# When does a cavity acquire a surface tension?

Let $W=-k_BT\ln P_0$ be the reversible work of inserting a hard sphere into a liquid at a fixed position. Here $P_0$ is the probability that a sphere of radius $R$ contains no solvent centres.

The solvent is a water-like model at 298 K with assumed surface tension $\gamma=$ 0.07 N/m. It is divided into cells of assumed volume $v_0=$ 0.03 nm³, each holding one centre with assumed probability $f=$ 0.9 and otherwise none. The methane-sized solute has an assumed $R=$ 0.33 nm. For spheres, the pressure–volume work is set to zero.

## Wrong attempt

**This attempt is wrong.** "A cavity has a surface, so

$$W=4\pi R^2\gamma .$$

The methane-sized solute therefore costs 57.7 kJ/mol."

**Predict:** what does this formula say about a sphere of volume $v_0$?

## The symptom

Such a sphere contains $f$ centres on average. Since $P(N\ge1)\le\langle N\rangle$, it is empty with probability at least $1-f=$ 0.100. The formula gives 3.55 × 10⁻⁴, which violates the bound.

The faulty line is $W=4\pi R^2\gamma$: it gives a molecular-sized cavity a macroscopic interface.

## Mended derivation

**Predict:** if cells empty independently, which power of $R$ governs $W$?

A sphere of volume $V$ covers $V/v_0$ cells, so $P_0=(1-f)^{V/v_0}$ and

$$W_V=\frac{4\pi}{3}R^3w,\qquad w=-\frac{k_BT}{v_0}\ln(1-f).$$

The power is three. At $V=v_0$ this gives $P_0=1-f$, in agreement with the bound.

The model also allows a second route, a vapour-like bubble with an interface:

$$W_A=4\pi R^2\gamma\left(1-\frac{2\delta}{R}\right),$$

where the assumed Tolman length is $\delta=$ 0.05 nm, positive when it lowers the cost of a cavity. This first-order correction presupposes $R\gg\delta$. The model takes the cheaper route.

Setting $W_V=W_A$ gives $wR^2/3-\gamma R+2\gamma\delta=0$. For $8\delta w<3\gamma$, the larger root is

$$R^*=\frac{3\gamma}{2w}\left(1+\sqrt{1-\frac{8\delta w}{3\gamma}}\right).$$

The smaller root tends to $2\delta$ as $\delta\to0$, which contradicts $R\gg\delta$, so it is discarded. For $\delta=0$, $R^*=3\gamma/w$.

Here $R^*=$ 0.542 nm, or 0.665 nm with $\delta=0$. The solute lies below both values. Its volume route costs 28.6 kJ/mol, less than the 40.2 kJ/mol of the curvature-corrected interface route.

The cavity radius $R$ is varied in the plot of the work per area, $W/(4\pi R^2)$, with $T=$ 298 K, $\gamma=$ 0.07 N/m, $v_0=$ 0.03 nm³, $f=$ 0.9 and $\delta=$ 0.05 nm held fixed. The volume route rises in proportion to $R$ and is the cheaper one up to $R^*$, where it crosses the curvature-corrected interface route. It meets the constant $\gamma$ of the wrong attempt only at the larger radius 0.665 nm.

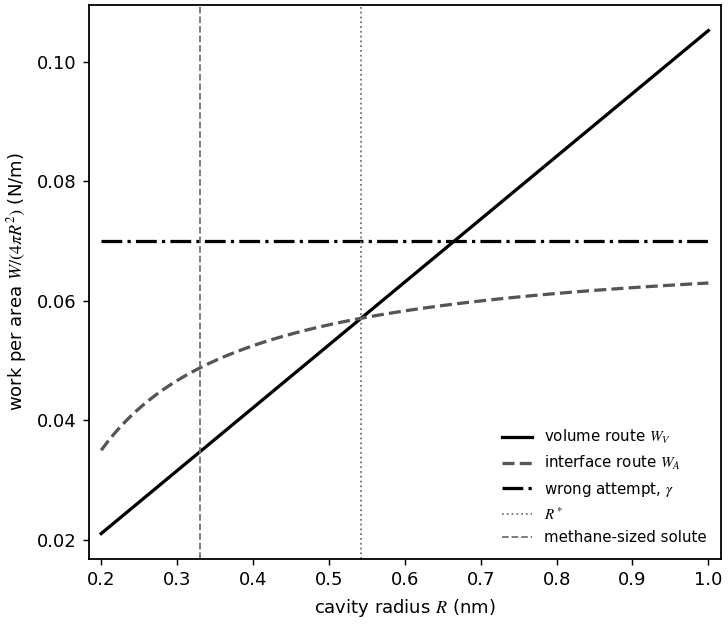

## Size of the error

The wrong attempt overestimates $W$ by 29.1 kJ/mol, a factor

$$\frac{4\pi R^2\gamma}{W_V}=\frac{3\gamma}{wR}$$

equal to 2.02. It makes $P_0$ too small by a factor of 1.24 × 10⁵.

## Where macroscopic $\gamma$ belongs: drying

Two parallel discs of radius $R_d\gg R^*$ face each other at separation $D$.

**Predict:** which terms oppose emptying the gap?

Let $\Delta p$ be the liquid pressure minus the vapour pressure, and measure the contact angle $\theta$ through the liquid. With a straight cylindrical interface at the rim, Young's equation gives

$$\Delta\Omega=\pi R_d^2D\,\Delta p+2\pi R_d^2\gamma\cos\theta+2\pi R_dD\gamma .$$

For $\Delta p\ge0$ and $\cos\theta<0$, the pressure and rim terms oppose drying. The dry state is favoured when $\Delta\Omega<0$, that is, for

$$D<D_c=\frac{-2\gamma\cos\theta}{\Delta p+2\gamma/R_d}.$$

For assumed values $R_d=$ 10 nm, $\theta=$ 180° and $\Delta p=$ 0.1 MPa, $D_c=$ 9.93 nm.